\section*{The Kohn anomaly in the phonon dispersion}

Ions of mass $M$ and charge $Ze$ occupy a Bravais lattice with cell volume $\Omega$ and reciprocal vectors $\mathbf G$. They are immersed in a neutralising, spin-degenerate gas of electrons of mass $m$ and Fermi wave number $k_F$ at zero temperature. The electrons follow the ions adiabatically, and the vibrations are harmonic. The electron--electron interaction $v(k)$ is treated in the random-phase approximation (RPA); in three dimensions $v(k)=e^2/\varepsilon_0k^2$ in SI units.

Each ion acts on the electrons through a local, spherical pseudopotential with Fourier transform $w(k)$, kept to second order in the energy. We take $w$ to be smooth for $k>0$, with $w+Zv$ finite as $k\to0$, and to fall off fast enough for the electronic lattice sums to be differentiated term by term. No $\mathbf G$ has the length $2k_F$. In dimension $d=1$ or $2$, $\Omega$ is the length or area of the cell, the ions move within the line or plane, and $v$ is smooth at $2k_F$. We write $v_c=v(2k_F)$, $w_c=w(2k_F)$ and
\begin{equation}
x=\frac{k}{2k_F},\qquad s=k-2k_F,\qquad \sigma=\frac{s}{2k_F}=x-1 .
\end{equation}

\subsection*{Problem 1. The free response near $2k_F$}

A static potential energy with Fourier amplitude $W_{\mathbf k}$ induces in free electrons the density $\delta n_{\mathbf k}=\chi_0(k)W_{\mathbf k}$, where the Lindhard function is
\begin{equation}
\chi_0(k)=2\int\frac{d^dp}{(2\pi)^d}\,
\frac{f_{\mathbf p}-f_{\mathbf p+\mathbf k}}{E_{\mathbf p}-E_{\mathbf p+\mathbf k}},
\qquad E_{\mathbf p}=\frac{\hbar^2p^2}{2m},
\end{equation}
with $f_{\mathbf p}=\Theta(k_F-p)$ and $\Theta$ the unit step. Evaluate $\chi_0$ for $d=1,2,3$ and expand it about $\sigma=0$.

\paragraph{Solution.}
Take each of the two terms as a principal value. The substitution $\mathbf p\to-\mathbf p-\mathbf k$ turns the second into the first, so that
\begin{equation}
\chi_0(k)=-\frac{8m}{\hbar^2}\,\mathrm P\!\!\int_{p<k_F}\frac{d^dp}{(2\pi)^d}\,\frac{1}{k^2+2\mathbf k\cdot\mathbf p}.
\end{equation}
Let $k_Fy$ be the component of $\mathbf p$ along $\mathbf k$. The denominator becomes $4k_F^2x(x+y)$, and the section of the Fermi sea at fixed $y$ has the measure $1$, $2k_F\sqrt{1-y^2}$ or $\pi k_F^2(1-y^2)$ for $d=1,2,3$. Hence $\chi_0=-N_dF_d(x)$, with the densities of states at the Fermi level
\begin{equation}
N_1=\frac{2m}{\pi\hbar^2k_F},\qquad N_2=\frac{m}{\pi\hbar^2},\qquad N_3=\frac{mk_F}{\pi^2\hbar^2}
\end{equation}
and the functions
\begin{equation}
\begin{aligned}
F_1&=\frac1{2x}\,\mathrm P\!\!\int_{-1}^1\frac{dy}{x+y}=\frac1{2x}\ln\left|\frac{1+x}{1-x}\right|,\\
F_2&=\frac1{\pi x}\,\mathrm P\!\!\int_{-1}^1\frac{\sqrt{1-y^2}}{x+y}\,dy=1-\Theta(x-1)\sqrt{1-x^{-2}},\\
F_3&=\frac1{4x}\,\mathrm P\!\!\int_{-1}^1\frac{1-y^2}{x+y}\,dy=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.
\end{aligned}
\end{equation}
The last two follow from $1-y^2=(1-x^2)+(x-y)(x+y)$. For $F_2$ we also used that $\mathrm P\!\int_0^\pi d\vartheta/(x+\cos\vartheta)$ vanishes for $x<1$ and equals $\pi/\sqrt{x^2-1}$ for $x>1$.

All three functions are analytic for $x>0$ except at $x=1$, where the pole $y=-x$ reaches the edge of the Fermi sea. Setting $x=1+\sigma$ gives
\begin{equation}\label{eq:sing}
\begin{aligned}
F_1&=\tfrac12\ln|2/\sigma|+O(\sigma\ln|\sigma|),\\
F_2&=1-\Theta(\sigma)\sqrt{2\sigma}\,[1+O(\sigma)],\\
F_3&=\tfrac12+\tfrac12\sigma\ln|\sigma/2|+O(\sigma^2\ln|\sigma|).
\end{aligned}
\end{equation}

\subsection*{Problem 2. Screening}

Find the RPA response $\chi$ to an external potential, and determine what becomes of the three singularities.

\paragraph{Solution.}
The electrons respond as free particles to the sum of the external and the induced potential, $\delta n=\chi_0(W+v\,\delta n)$. Thus $\delta n=\chi W$ with
\begin{equation}\label{eq:rpa}
\chi=\frac{\chi_0}{\epsilon}=-\frac1v+\frac1{v\epsilon},\qquad \epsilon=1-v\chi_0 .
\end{equation}
For $d=2$ and $3$ the value $\chi_{0c}=\chi_0(2k_F)$ is finite, and we can split
\begin{equation}
\chi=\frac{\chi_{0c}}{1-v\chi_{0c}}+\frac{\chi_0-\chi_{0c}}{(1-v\chi_{0c})(1-v\chi_0)} .
\end{equation}
The first term is smooth in $k$. The denominator of the second tends to $\epsilon_c^2$, where $\epsilon_c=\epsilon(2k_F)$. By \eqref{eq:sing} the leading singular parts are therefore
\begin{equation}\label{eq:dchi}
\delta\chi=-\frac{N_3}{2\epsilon_c^2}\,\sigma\ln|\sigma|\quad(d=3),\qquad
\delta\chi=\frac{N_2}{\epsilon_c^2}\,\Theta(\sigma)\sqrt{2\sigma}\quad(d=2).
\end{equation}
Screening preserves their form and divides their amplitude by $\epsilon_c^2$. In three dimensions the remainder has a bounded derivative, and with the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/me^2$,
\begin{equation}\label{eq:epsc}
\epsilon_c=1+\tfrac12v_cN_3=1+\frac1{2\pi k_Fa_0}.
\end{equation}

For $d=1$ the free response diverges. Without interaction, $v=0$, the divergence carries over to $\chi=\chi_0$. For $v_c>0$ it makes $\epsilon$ diverge, and the second form of \eqref{eq:rpa} gives a finite cusp:
\begin{equation}\label{eq:cusp}
\chi\simeq-\frac1{v_c}+\frac{2}{v_c^2N_1\ln|2/\sigma|}.
\end{equation}

\subsection*{Problem 3. The dynamical matrix}

Show that the second-order electronic energy is a sum of pair interactions between the ions, and derive its contribution to the dynamical matrix.

\paragraph{Solution.}
Ions at positions $\mathbf R_l$ in a volume $V$ produce $W_{\mathbf k}=V^{-1}w(k)\sum_le^{-i\mathbf k\cdot\mathbf R_l}$. The component $\mathbf k=0$, and with it the first-order energy, is independent of the positions. Multiply the other components by a coupling constant $\lambda$. The Hellmann--Feynman theorem gives $dE/d\lambda=\lambda V\sum_{\mathbf k\ne0}\chi|W_{\mathbf k}|^2$, and integration from $0$ to $1$ yields
\begin{equation}
E^{(2)}=\frac1{2V}\sum_{\mathbf k\ne0}\chi(k)|w(k)|^2\sum_{l,l'}e^{i\mathbf k\cdot(\mathbf R_l-\mathbf R_{l'})}.
\end{equation}
The terms $l=l'$ are constant, and the others form a pair interaction. Adding the direct repulsion of the ions, we obtain a pair potential $\phi(r)$ with the transform
\begin{equation}
\tilde\phi(k)=Z^2v(k)+\chi(k)|w(k)|^2 .
\end{equation}
By \eqref{eq:rpa} this equals $(Z^2v^2-|w|^2)/v+|w|^2/v\epsilon$, which stays finite as $k\to0$ because $w+Zv$ does.

For small displacements $\mathbf u_l$, ion $l'$ exerts on ion $l$ the additional force $-\sum_\beta\partial_\alpha\partial_\beta\phi\,(u_{l\beta}-u_{l'\beta})$. A wave $\mathbf u_l=\boldsymbol\xi\,e^{i(\mathbf q\cdot\mathbf R_l-\omega t)}$ with unit polarisation $\boldsymbol\xi$ then obeys $\omega^2\boldsymbol\xi=D\boldsymbol\xi$. The inversion symmetry of the lattice gives
\begin{equation}
D_{\alpha\beta}(\mathbf q)=\frac1M\sum_{\mathbf R\ne0}(1-\cos\mathbf q\cdot\mathbf R)\,\partial_\alpha\partial_\beta\phi(\mathbf R).
\end{equation}
The transform of $\partial_\alpha\partial_\beta\phi$ is $-k_\alpha k_\beta\tilde\phi$. Poisson's formula, $\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}=(2\pi)^d\Omega^{-1}\sum_{\mathbf G}\delta(\mathbf k-\mathbf G)$, turns the cosine term into a sum over $\mathbf K=\mathbf q+\mathbf G$ and the other term into a sum over $\mathbf G$. In the latter, $\mathbf G=0$ drops out since $\tilde\phi(0)$ is finite. Thus $D=D^{\rm ion}+D^{\rm el}$, with
\begin{equation}\label{eq:D}
D^{\rm el}_{\alpha\beta}(\mathbf q)=\frac1{M\Omega}\Big[\sum_{\mathbf G}K_\alpha K_\beta\,\chi(K)|w(K)|^2
-\sum_{\mathbf G\ne0}G_\alpha G_\beta\,\chi(G)|w(G)|^2\Big].
\end{equation}
The part $D^{\rm ion}$ belongs to point ions in a uniform background, and by Ewald's summation it is analytic in $\mathbf q$ away from the reciprocal lattice points.

\subsection*{Problem 4. The anomaly}

Let $\mathbf q=q\hat{\mathbf n}$ with a fixed unit vector $\hat{\mathbf n}$, and suppose that one or more vectors $\mathbf G$ satisfy $|q_c\hat{\mathbf n}+\mathbf G|=2k_F$. For each of them let $\hat{\mathbf K}$ be the direction of $q_c\hat{\mathbf n}+\mathbf G$, and assume $\cos\theta=\hat{\mathbf n}\cdot\hat{\mathbf K}\ne0$. Take $w_c\ne0$ and a branch that is nondegenerate or whose polarisation is fixed by symmetry; for $d=2,3$ let its frequency at $q_c$ be $\omega_c>0$. Find the singular behaviour of $\omega(q)$.

\paragraph{Solution.}
Neither $D^{\rm ion}$ nor the $q$-independent sum in \eqref{eq:D} is singular at $q_c$. The singular part $\delta D$ comes from the terms in which $K$ passes through $2k_F$; a prime will denote the sum over these. First-order perturbation theory gives $\delta\omega^2=\boldsymbol\xi\cdot\delta D\,\boldsymbol\xi$. Define
\begin{equation}\label{eq:B}
B_d=\frac{4k_F^2N_d|w_c|^2}{M\Omega\,\epsilon_c^2},\qquad
\sigma_{\mathbf G}=\frac{|\mathbf q+\mathbf G|-2k_F}{2k_F}.
\end{equation}
In three dimensions \eqref{eq:dchi} then yields a term of the form $s\ln|s|$:
\begin{equation}\label{eq:kohn}
\delta\omega^2=-\frac{B_3}{2}\,{\sum_{\mathbf G}}'(\boldsymbol\xi\cdot\hat{\mathbf K})^2\,\sigma_{\mathbf G}\ln|\sigma_{\mathbf G}| .
\end{equation}
It vanishes at $q_c$, so the frequency is continuous. The second-order correction is of order $\sigma^2\ln^2|\sigma|$ and has a bounded derivative. To first order in $q-q_c$ we have $\sigma_{\mathbf G}=(q-q_c)\cos\theta/2k_F$. Differentiating \eqref{eq:kohn} and dividing by $2\omega_c$ gives
\begin{equation}\label{eq:slope}
\frac{d\omega}{dq}=\Lambda\ln\frac{2k_F}{|q-q_c|}+O(1),\qquad
\Lambda=\frac{B_3S}{8k_F\omega_c},\qquad
S={\sum_{\mathbf G}}'(\boldsymbol\xi\cdot\hat{\mathbf K})^2\cos\theta .
\end{equation}
This is the Kohn anomaly. For $S\ne0$ the group velocity diverges logarithmically, with the sign of $S$ on both sides of $q_c$. A vector $\mathbf q+\mathbf G$ that leaves the sphere of radius $2k_F$ contributes positively, one that enters it contributes negatively, and one perpendicular to the polarisation contributes nothing.

In two dimensions the same steps give a one-sided square root,
\begin{equation}
\delta\omega^2=B_2\,{\sum_{\mathbf G}}'(\boldsymbol\xi\cdot\hat{\mathbf K})^2\,\Theta(\sigma_{\mathbf G})\sqrt{2\sigma_{\mathbf G}} .
\end{equation}
The slope of each term diverges as $\sigma_{\mathbf G}^{-1/2}$ on the side $|\mathbf q+\mathbf G|>2k_F$ and is zero on the other side.

In one dimension with $v=0$, so that $\epsilon_c=1$, each such vector contributes
\begin{equation}
\delta\omega^2=\tfrac12B_1\ln|\sigma_{\mathbf G}|+O(1).
\end{equation}
Here $\omega^2$ becomes negative near $q_c$, and the uniform chain is unstable. For $v_c>0$, \eqref{eq:cusp} replaces the divergence by a cusp-shaped minimum of $\omega^2$, approached as $1/\ln|2/\sigma_{\mathbf G}|$.

\subsection*{Problem 5. Lead along $[110]$ and $[111]$}

Describe lead as an fcc lattice of cube edge $a$ with $Z=4$ free electrons per ion. Locate the anomalies in the first Brillouin zone along $[110]$ and $[111]$, and find the weight $S$ of each in every branch.

\paragraph{Solution.}
With $\Omega=a^3/4$ and $k_F^3=3\pi^2Z/\Omega$,
\begin{equation}
2k_F=\kappa\,\frac{2\pi}{a},\qquad \kappa=\Big(\frac{12Z}{\pi}\Big)^{1/3}=2.48.
\end{equation}
In this problem wave vectors are measured in units of $2\pi/a$. The components of $\mathbf G=(G_1,G_2,G_3)$ are then integers, all even or all odd. The two lines are $\mathbf q=(\zeta,\zeta,0)$ with $0<\zeta\le3/4$ and $\mathbf q=(\zeta,\zeta,\zeta)$ with $0<\zeta\le1/2$. Resolving $\mathbf G$ into parts $G_\parallel$ and $G_\perp$ along and across $\hat{\mathbf n}$, the condition $|\mathbf q+\mathbf G|=\kappa$ gives
\begin{equation}\label{eq:pos}
q_c=-G_\parallel\pm\sqrt{\kappa^2-G_\perp^2},\qquad
\cos\theta=\pm\sqrt{1-G_\perp^2/\kappa^2},
\end{equation}
where $q_c=\sqrt2\,\zeta$ along $[110]$ and $q_c=\sqrt3\,\zeta$ along $[111]$. On both lines $q\le3\sqrt2/4$, so the triangle inequality requires $G^2\le12.5$. It suffices to examine the shells $G^2=0,3,4,8,11,12$.

Vectors related by a symmetry that fixes $\hat{\mathbf n}$ share the same $q_c$ and form a family of $g$ members. Along $[110]$ these symmetries are the exchange of $G_1$ and $G_2$ and the reversal of $G_3$. The two mirror planes fix the polarisations as $[110]$ (L), $[1\bar10]$ (T$_1$) and $[001]$ (T$_2$). Along $[111]$ the symmetries are the permutations of the components, which give one longitudinal and two degenerate transverse branches. Since $\boldsymbol\xi\cdot\mathbf K=\boldsymbol\xi\cdot\mathbf G$ for a transverse wave,
\begin{equation}\label{eq:weights}
S_{\rm L}=g\cos^3\theta,\qquad
S_{\rm T}=\frac{\cos\theta}{\kappa^2}\,{\sum_{\mathbf G}}'(\boldsymbol\xi\cdot\mathbf G)^2 .
\end{equation}
Along $[110]$ the last sum equals $g(G_1-G_2)^2/2$ for T$_1$ and $gG_3^2$ for T$_2$. Along $[111]$ the threefold axis makes it $gG_\perp^2/2$ for every transverse polarisation. Inserting the shells in \eqref{eq:pos} and \eqref{eq:weights} leaves eight families, each listed by one member:
\begin{center}
\begin{tabular}{cccccccc}
\hline
line & $\mathbf G$ & $g$ & $G_\perp^2$ & $\zeta$ & $S_{\rm L}$ & $S_{{\rm T}_1}$ & $S_{{\rm T}_2}$\\
\hline
$[110]$ & $(-2,-2,0)$ & 1 & 0 & $0.245$ & $-1$ & 0 & 0\\
 & $(2,0,0)$ & 2 & 2 & $0.442$ & $1.110$ & $0.534$ & 0\\
 & $(1,1,1)$ & 2 & 1 & $0.606$ & $1.533$ & 0 & $0.297$\\
 & $(-2,0,2)$ & 4 & 6 & $0.720$ & $-0.016$ & $-0.208$ & $-0.415$\\
 & $(-3,-1,1)$ & 4 & 3 & $0.744$ & $-1.469$ & $-0.930$ & $-0.465$\\
\hline
$[111]$ & $(-2,-2,0)$ & 3 & $8/3$ & $0.255$ & $-1.281$ & $-0.489$ & $-0.489$\\
 & $(2,0,0)$ & 3 & $8/3$ & $0.412$ & $1.281$ & $0.489$ & $0.489$\\
 & $(1,1,1)$ & 1 & 0 & $0.433$ & $1$ & 0 & 0\\
\hline
\end{tabular}
\end{center}
By \eqref{eq:slope} the slope of a branch tends to $+\infty$ at each positive weight and to $-\infty$ at each negative one. Every family has $\mathbf G\ne0$, because $2k_F$ exceeds the extent of the zone along both lines. The two families with $G_\perp=0$ are purely longitudinal. Along $[111]$ the longitudinal branch has two upward anomalies separated by $\Delta\zeta=0.021$.

A downward spike at $\zeta=0.255$ and an upward one at $\zeta=0.412$ mark the slope of every branch along $[111]$, while the spike at $\zeta=0.433$ appears in the longitudinal branch alone. The curves show the singular part of $d\omega^2/dq$ in units of $B_3/4k_F$, which is the sum of $S\ln(2k_F/|q-q_c|)$ over the three families for $Z=4$, with the bounded background left out. Each spike is a logarithmic divergence, drawn only to a finite height.

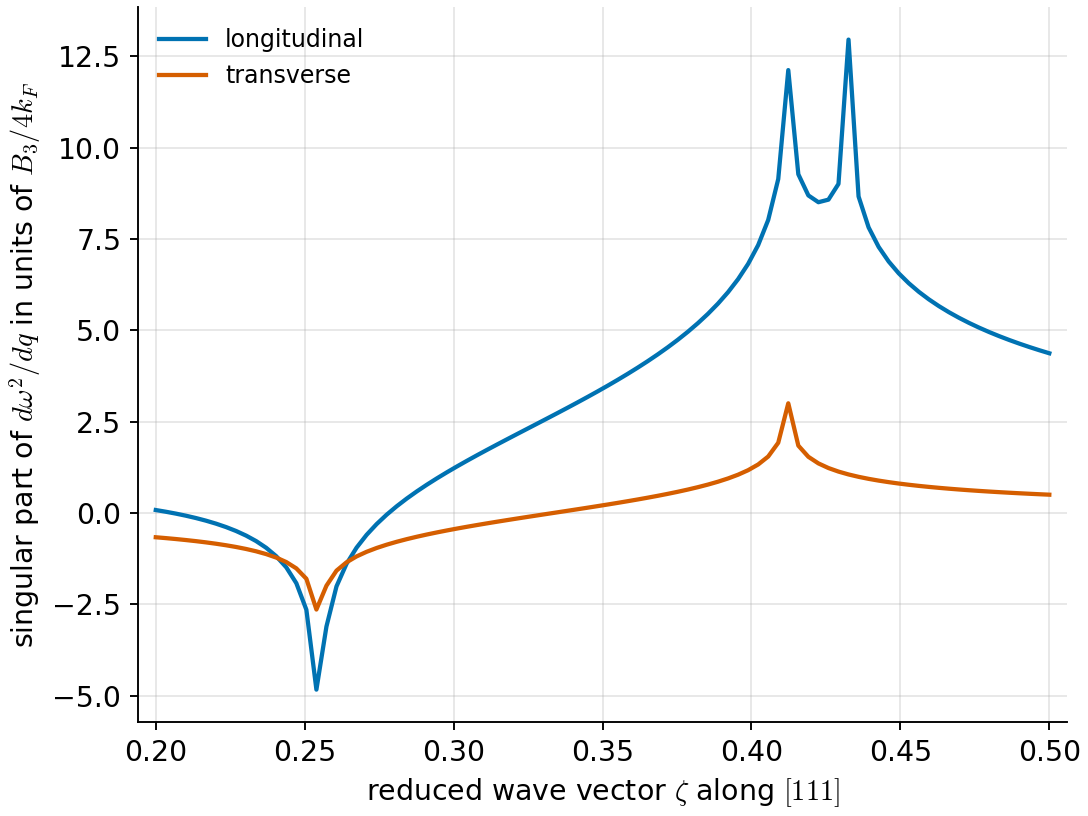

\subsection*{Problem 6. The strength in a model of lead}

Take $M=207.2$ amu, an assumed cube edge $a=0.5$ nm, and the empty-core potential $w=-Zv(k)\cos kr_c$ with an assumed radius $r_c=0.06$ nm. As a model for $\omega_c$ use springs between adjacent lattice planes of spacing $\ell$, for which $\omega=(2c/\ell)\sin(q\ell/2)$. Fix the sound speed $c$ by the compiled room-temperature elastic constants of lead (Blaschke), $C_{11}=49.66$ GPa, $C_{12}=42.31$ GPa and $C_{44}=14.98$ GPa. Find $\Lambda$ for the two purely longitudinal anomalies.

\paragraph{Solution.}
The model has $k_F=15.6$ nm$^{-1}$ and $w_c/\Omega=0.704$ eV. Equations \eqref{eq:epsc} and \eqref{eq:B} give $\epsilon_c=1.19$ and $B_3=102$ ps$^{-2}$. With the mass density $\rho=M/\Omega$, the Christoffel equation of a cubic crystal gives the longitudinal sound speeds
\begin{equation}
c_{110}^2=\frac{C_{11}+C_{12}+2C_{44}}{2\rho},\qquad
c_{111}^2=\frac{C_{11}+2C_{12}+4C_{44}}{3\rho},
\end{equation}
so that $c_{110}=2.35$ km/s and $c_{111}=2.42$ km/s. The plane spacings are $a/(2\sqrt2)$ and $a/\sqrt3$, which make $q\ell/2$ equal to $\pi\zeta/2$ and $\pi\zeta$, respectively.

Along $[110]$, at $\zeta=0.245$, we find $\omega_c/2\pi=1.59$ THz, and $S=-1$ gives $\Lambda=-82$ m/s. Along $[111]$, at $\zeta=0.433$, we find $\omega_c/2\pi=2.61$ THz, and $S=1$ gives $\Lambda=50$ m/s. In the limit $q\to q_c$, each reduction of $|q-q_c|$ by a factor of ten changes the group velocity by $\Lambda\ln10$. This is a decrease by 8.0\% of the sound speed along $[110]$ and an increase by 4.7\% along $[111]$.

These strengths are the model's: they are proportional to $\cos^2(2k_Fr_c)$ and would vanish at $r_c=\pi/(4k_F)=0.0504$ nm. The positions $\zeta$ and the weights $S$ follow from the fcc lattice and from $Z$, and are independent of $a$, $r_c$ and $M$.